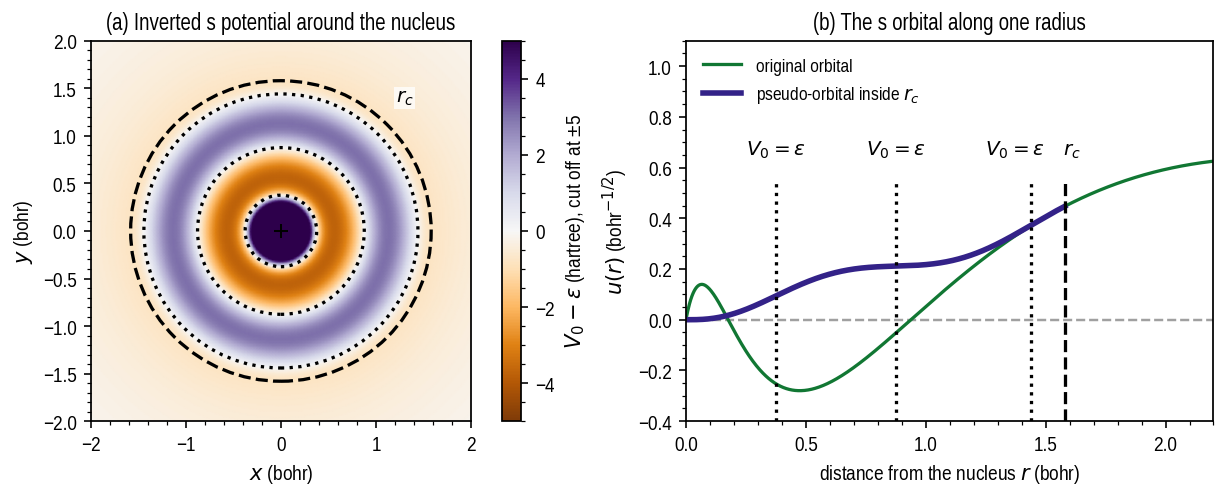

Follow the outermost s electron of a model atom: one electron bound to a core of charge 2, with a further charge of 10 that is screened as the distance $r$ grows. Its orbital is $u(r)/r$ times a constant angular part. An s electron has no centrifugal term, so in atomic units its radial equation can be solved for the potential:

$$V_0-\varepsilon=\frac{u''}{2u},$$

where $\varepsilon$ is the orbital energy. Where the potential lies below $\varepsilon$, $u$ bends toward the zero line; where it lies above, $u$ bends away.

The green curve bends toward zero everywhere, because the original potential is below $\varepsilon$ at every radius drawn. That bending carries it through its nodes. The blue replacement is designed to have none, and $V_0$ is whatever potential makes this new shape a solution at the same energy. Since blue stays positive, its curvature alone sets the colour in panel (a): purple for upward bending, orange for downward.

**Leaving the nucleus.** The blue curve is built to start as $r^3$. Differentiating twice gives $u''/(2u)\to 3/r^2$, a repulsion as strong as a d electron's centrifugal barrier, though this electron has no angular momentum. Hence the dark central disc, whose true values rise without limit beyond the colour scale.

**First dotted line.** The curve stops steepening and begins to level off. Its curvature is now negative, so the potential must pull: the orange ring.

**Second dotted line.** Here the curve is almost flat, but it has to meet the green one at $r_c$ with the right slope. By the third dotted line that slope has grown to roughly 0.5 bohr$^{-3/2}$, over about 0.56 bohr. The mean curvature is therefore

$$u''\approx\frac{0.5}{0.56}\approx0.9\ \text{bohr}^{-5/2}.$$

With $u\approx0.27$ bohr$^{-1/2}$ as a typical height, the potential must exceed $\varepsilon$ by about $0.9/(2\times0.27)\approx1.7$ hartree on average. Compare the outer purple ring with the colour bar: its middle should be above this value, its edges below.

**Reaching $r_c$.** Beyond the third dotted line the curve bends downward again, as green does. At $r_c$ the two agree in value and in their first three derivatives. Matching $u$ and $u''$ makes the potential continuous, so the colour crosses the dashed circle without a step.

The outer purple ring, then, is no shell of core electrons. It records a late steepening, forced by joining the curves so close to the nucleus. In the same construction with $r_c$ between 1.88 and 3.58 bohr, the inner curve has a single inflection and this ring is absent. The central repulsion remains, because it comes from the chosen $r^3$ start.